\section*{Tilt of high-aspect-ratio holes under a sloping Child-law sheath}

\subsection*{Result}

A flat wafer lies at $z=0$, and the plasma lies above a sheath edge at $z=h(x)$. The wafer is at potential $-V$ relative to the sheath edge, with $V>0$ independent of $x$. Positive ions cross the sheath without collisions and enter it with zero velocity. Let $h'=dh/dx$, with $|h'|\ll 1$ and $h'$ constant over the region that an ion crosses. To first order in $h'$, the ions reach the wafer with the tilt
\begin{equation}
\theta=\frac{v_x}{|v_z|}=\frac{3}{5}\,h' .
\label{eq:tilt}
\end{equation}
A positive $\theta$ is a deflection towards $+x$, so the ions lean towards the side where the sheath is thicker. If a straight hole of depth $L$ follows their direction, its bottom is displaced from its mouth by
\begin{equation}
d=L\theta=\frac{3}{5}\,L\,h' .
\label{eq:shift}
\end{equation}

\subsection*{Reference case}

Holes of depth 8 $\mu$m are etched through an oxide--nitride stack near the wafer edge. The coordinate $x$ runs from the wafer edge towards the centre. The raised edge ring is modelled by a sheath that is thicker at the wafer edge than farther in, with slope $h'=$ −0.02. Equation~\eqref{eq:tilt} gives a tilt of −12 mrad, and equation~\eqref{eq:shift} gives $d=$ −96 nm. The negative sign means that the hole bottoms are displaced outwards, towards the wafer edge.

\subsection*{Question}

How does the displacement respond when one condition is changed and the others are kept? The changes are:
\begin{enumerate}
\item The hole depth becomes 10 $\mu$m.
\item The ring is lowered until the slope is 0.01.
\item The sheath voltage is raised from an assumed 2000 V to an assumed 3000 V, (a) with $h(x)$ kept, or (b) with the ion current density $J(x)$ kept.
\item The ion mass is doubled, again (a) with $h(x)$ kept, or (b) with $J(x)$ kept.
\item The Child-law space charge is replaced by an ion density that is uniform in $z$, with $h(x)$ and $V$ kept.
\item The ions enter with an assumed kinetic energy of 5 eV instead of zero, moving (a) perpendicular to the wafer, or (b) perpendicular to the sheath edge. They carry one elementary charge, and the potential is kept.
\end{enumerate}

\subsection*{Prediction by reasoning}

\textbf{Depth.} The tilt is set in the sheath, before the ion enters the hole. A deeper hole extends the same straight line, so the outward displacement grows in proportion to $L$.

\textbf{Slope.} The ions lean towards the thicker side. A change of sign of $h'$ moves that side from the wafer edge to the interior, and the hole bottoms then shift inwards.

\textbf{Voltage and mass.} At fixed $h(x)$ the equipotentials keep their shape. A higher voltage increases the lateral and the vertical velocity by the same factor, and a larger mass reduces both by the same factor. The tilt stays the same. At fixed $J(x)$ the sheath itself responds: a higher voltage thickens it everywhere by one factor and steepens its slope by that factor, while a larger mass thins and flattens it. The outward displacement therefore grows with voltage and falls with mass.

\textbf{Space charge.} Equipotentials are inclined near the sheath edge and parallel to the wafer at its surface. A uniform ion density places more of the velocity gain near the wafer than the Child law does. The ions gain more of their speed where the force is nearly vertical, so the tilt falls.

\textbf{Entrance velocity.} An ion that enters perpendicular to the wafer already has vertical speed and spends less time in the upper, inclined part of the field. Its tilt falls. An ion that enters perpendicular to the sheath edge brings a lateral velocity towards the thicker side, which counteracts this loss. The calculation below shows that the two effects cancel to first order in the entrance speed.

\subsection*{Proof of the result}

Let $\zeta=z/h(x)$ be the relative height, so that $\zeta=1$ at the sheath edge and $\zeta=0$ at the wafer. For ions of charge $q$ and mass $M$ starting at rest, the Child-law potential is
\begin{equation}
\phi(x,z)=-V(1-\zeta)^{4/3},
\qquad
J=\frac{4}{9}\,\varepsilon_0\sqrt{\frac{2q}{M}}\,\frac{V^{3/2}}{h^2}.
\label{eq:child}
\end{equation}
This one-dimensional solution may be used column by column. For constant $h'$, each derivative $\partial/\partial x$ of a function of $\zeta$ and $h$ brings a factor $h'$. The term $\partial^2\phi/\partial x^2$ in Poisson's equation is therefore of order $h'^2$. The lateral ion velocity is itself of order $h'$, so the lateral term in the continuity equation is also of order $h'^2$.

Since $\phi$ depends on position through $\zeta$ alone, its gradient gives
\begin{equation}
\frac{E_x}{-E_z}=-\frac{\partial\phi/\partial x}{\partial\phi/\partial z}=\zeta h' .
\label{eq:ratio}
\end{equation}
The force on an ion thus has slope $h'$ at the sheath edge and slope zero at the wafer. With the downward speed $v=|v_z|$, Newton's second law turns equation~\eqref{eq:ratio} into
\begin{equation}
dv_x=\zeta h'\,dv .
\label{eq:newton}
\end{equation}

Let $v_0=\sqrt{2qV/M}$. The lateral kinetic energy is of order $h'^2$, so energy conservation gives, to first order,
\begin{equation}
\frac{v}{v_0}=w=(1-\zeta)^{2/3},
\qquad
\zeta=1-w^{3/2}.
\end{equation}
Integration of equation~\eqref{eq:newton} from rest to the wafer yields
\begin{equation}
\frac{v_x}{v_0}=h'\int_0^1\left(1-w^{3/2}\right)dw
=h'\left(1-\frac{2}{5}\right)=\frac{3}{5}\,h' .
\label{eq:integral}
\end{equation}
The vertical speed at the wafer is $v_0$, which proves equation~\eqref{eq:tilt}. The factor $3/5$ is the mean of $\zeta$ with equal weight for equal gains of vertical speed. Straight motion over the depth $L$ then gives equation~\eqref{eq:shift}.

\subsection*{Calculation of the responses}

\textbf{1. Depth.} Equation~\eqref{eq:shift} gives $d=$ −120 nm. The bottoms move a further 24 nm outwards, while the tilt remains −12 mrad.

\textbf{2. Slope.} The new displacement is 48 nm. It is positive, hence directed towards the wafer centre. Relative to the reference case the bottoms move inwards by 144 nm.

\textbf{3. Voltage.} Neither $V$ nor $q/M$ appears in equation~\eqref{eq:integral}. With $h(x)$ kept, $d$ remains −96 nm. With $J(x)$ kept, equation~\eqref{eq:child} is solved for the thickness:
\begin{equation}
h(x)=\left[\frac{4\varepsilon_0}{9J(x)}\sqrt{\frac{2q}{M}}\right]^{1/2}V^{3/4}.
\label{eq:thickness}
\end{equation}
The slope is multiplied by $(V_1/V_0)^{3/4}=$ 1.36, where $V_0$ and $V_1$ are the old and new voltages. The displacement becomes −130 nm, which is 34.1 nm farther outwards.

\textbf{4. Mass.} With $h(x)$ kept, $d$ is again unchanged. With $J(x)$ kept, equation~\eqref{eq:thickness} gives $h\propto M^{-1/4}$. Doubling $M$ multiplies the slope by $2^{-1/4}=$ 0.841. The displacement becomes −80.7 nm, so the bottoms move back inwards by 15.3 nm.

\textbf{5. Space charge.} For an ion density uniform in $z$, with zero field at the sheath edge, Poisson's equation gives $\phi=-V(1-\zeta)^2$. Equation~\eqref{eq:ratio} still holds, and energy conservation now gives $w=1-\zeta$. Hence
\begin{equation}
\theta=h'\int_0^1(1-w)\,dw=\frac{1}{2}\,h' .
\end{equation}
The displacement becomes −80 nm, a reduction of its magnitude by 16 nm.

\textbf{6. Entrance velocity.} Let $u$ be the entrance speed divided by $v_0$. The energies above give $u=$ 0.0500. With $W=(1-\zeta)^{2/3}$, the vertical speed is $v=v_0\sqrt{W^2+u^2}$. Equation~\eqref{eq:newton} gives the lateral velocity gained in the sheath as $v_0h'G$, where
\begin{equation}
G=\int_0^1\frac{\left(1-W^{3/2}\right)W}{\sqrt{W^2+u^2}}\,dW
=\sqrt{1+u^2}-u-\frac{2}{5}+\delta .
\label{eq:entry}
\end{equation}
The remainder is
\begin{equation}
\delta=\int_0^1W^{3/2}\left(1-\frac{W}{\sqrt{W^2+u^2}}\right)dW .
\end{equation}
The bracket lies between $0$ and $u^2/(2W^2)$, so $0\le\delta\le u^2$. The vertical speed at the wafer is $v_0\sqrt{1+u^2}$, which differs from $v_0$ at order $u^2$. For entry perpendicular to the wafer this gives
\begin{equation}
\theta_a=\left(\frac{3}{5}-u\right)h'+O(u^2h').
\end{equation}
For entry perpendicular to the sheath edge, the initial velocity has the lateral component $uv_0h'$. This adds $uh'$ to the tilt at first order, and
\begin{equation}
\theta_b=\frac{3}{5}\,h'+O(u^2h').
\end{equation}
Case (a) therefore gives −88 nm at first order in $u$, and numerical integration of equation~\eqref{eq:entry} gives −88.4 nm. Case (b) gives −96 nm at first order and −96.4 nm by numerical integration.

The first-order cancellation in case (b), and its absence in case (a), are shown by plotting $d$ against $u$ for holes of depth 8 $\mu$m and a slope $h'=$ −0.02. In case (a) the outward displacement falls almost linearly from the reference value, while in case (b) it stays close to that value. Both numerical curves lie slightly farther outwards than their first-order lines, and the gap widens as $u$ grows.

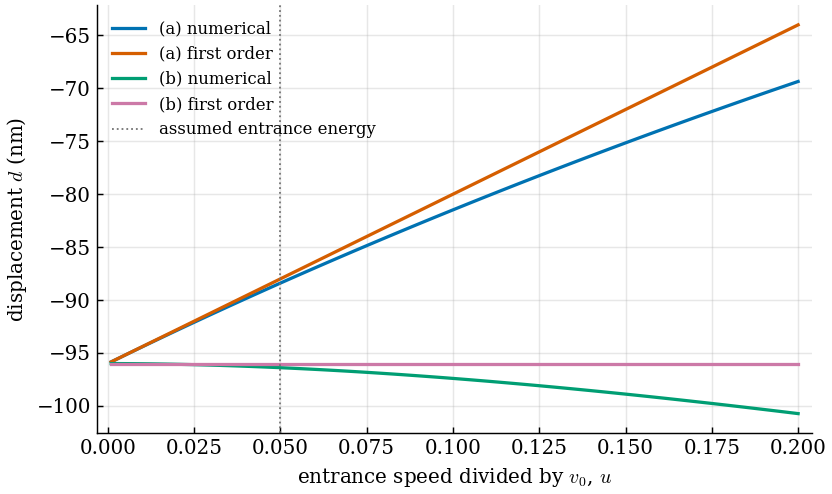

\subsection*{Summary of responses}

Negative displacements point towards the wafer edge. The entries for an entrance energy are the first-order values.

\begin{center}
\begin{tabular}{lr}
\hline
Changed condition & $d$ (nm) \\
\hline
Reference case & −96 \\
Depth 10 $\mu$m & −120 \\
Slope 0.01 & 48 \\
Voltage raised, $h(x)$ kept & −96 \\
Voltage raised, $J(x)$ kept & −130 \\
Ion mass doubled, $h(x)$ kept & −96 \\
Ion mass doubled, $J(x)$ kept & −80.7 \\
Uniform ion density in $z$ & −80 \\
Entry perpendicular to wafer & −88 \\
Entry perpendicular to sheath edge & −96 \\
\hline
\end{tabular}
\end{center}

The first response also fixes the slope that compensates a change of depth. Equation~\eqref{eq:shift} keeps $d$ constant when $Lh'$ is constant. Holes of depth 10 $\mu$m retain the reference displacement if the slope is changed to −0.0160.